# A residual conductance carried by the gaps

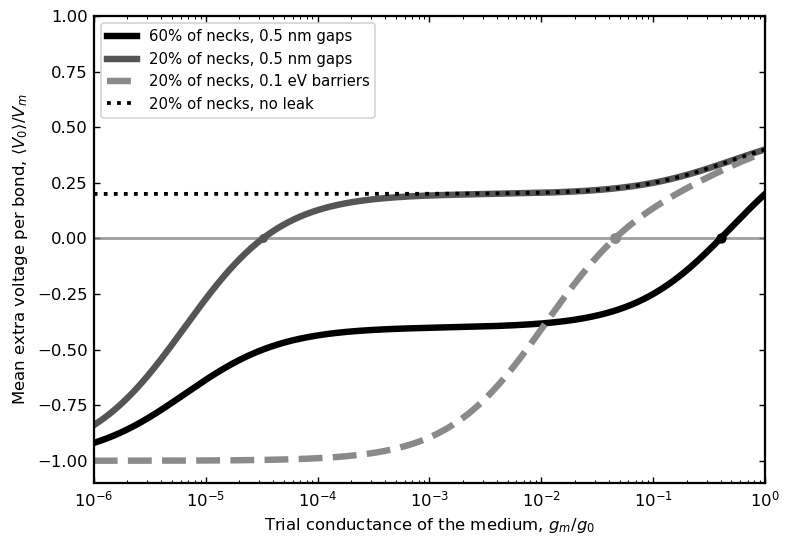

**Figure 1.** Self-consistency test for the conductance $g_m$ of an effective medium representing sintered conducting-oxide nanoparticles on a simple cubic lattice. Each bond is either a neck of conductance $g_0$, present with the stated probability, or a weaker link: a 0.5 nm tunnelling gap, a 0.1 eV barrier crossed thermally at 300 K, or a perfect insulator (dotted). $\langle V_0\rangle$ is the mean extra voltage across a bond placed in the medium, where a regular bond carries $V_m$. Dots mark the solutions, $\langle V_0\rangle=0$.

## Why the dotted curve has no solution

With 20% of the necks and no leak, the medium has no positive conductance. In a medium much poorer than a neck, each neck acts almost as a short circuit and loses its whole voltage $V_m$, while each insulating bond gains $V_m/2$. The average is $0.8\times\tfrac12-0.2=+0.2$, the level at which the dotted curve runs out to the left. Lowering $g_m$ further changes neither contribution, so balance is never reached. The same sum for 60% of the necks gives the shelf of the black curve, which lies on the other side of the zero line. That curve must therefore cross zero to the right of its shelf, where the necks set the conductance.

## Why a leak restores it

The dark grey curve follows the dotted one down to about $g_m/g_0=10^{-3}$, then falls away. In a medium this poor a gap no longer passes for an insulator, and its gain shrinks below $V_m/2$. Where $g_m$ equals the conductance of a gap, the gain is zero and only the necks' loss remains, an average of $-0.2$. The curve must therefore cross zero before that, where the gaps' reduced gain just offsets the necks' loss. The black curve makes a similar descent at its left end, but starts from below zero, so its solution is hardly affected.

If the leak conductance is $hg_0$ with $h\ll1$, balance on this lower branch requires

$$-0.2+0.8\,\frac{x-h}{h+2x}=0,\qquad x=\frac{g_m}{g_0}=2.5\,h .$$

The position of the dark grey dot, divided by 2.5, thus gives the conductance of a single gap in units of $g_0$. This input is a rough tunnelling estimate; image forces could raise it several hundredfold or more, moving the dot to the right.

For the thermal barriers, $h=0.021$ and the rule predicts $x=0.053$. The grey dot lies slightly to the left of this value. The dashed curve shows why: it has no shelf separating leak from necks. At its crossing the medium is no longer negligible beside a neck, so the necks lose less than $V_m$ and balance is reached at a smaller $g_m$.

The medium's leak-free threshold, one third of the necks, is too high for this lattice: simulated cubic samples connect at about 25%. A fraction of 20% lies below both, so here the loss of conduction without a leak is not an artefact of the averaging.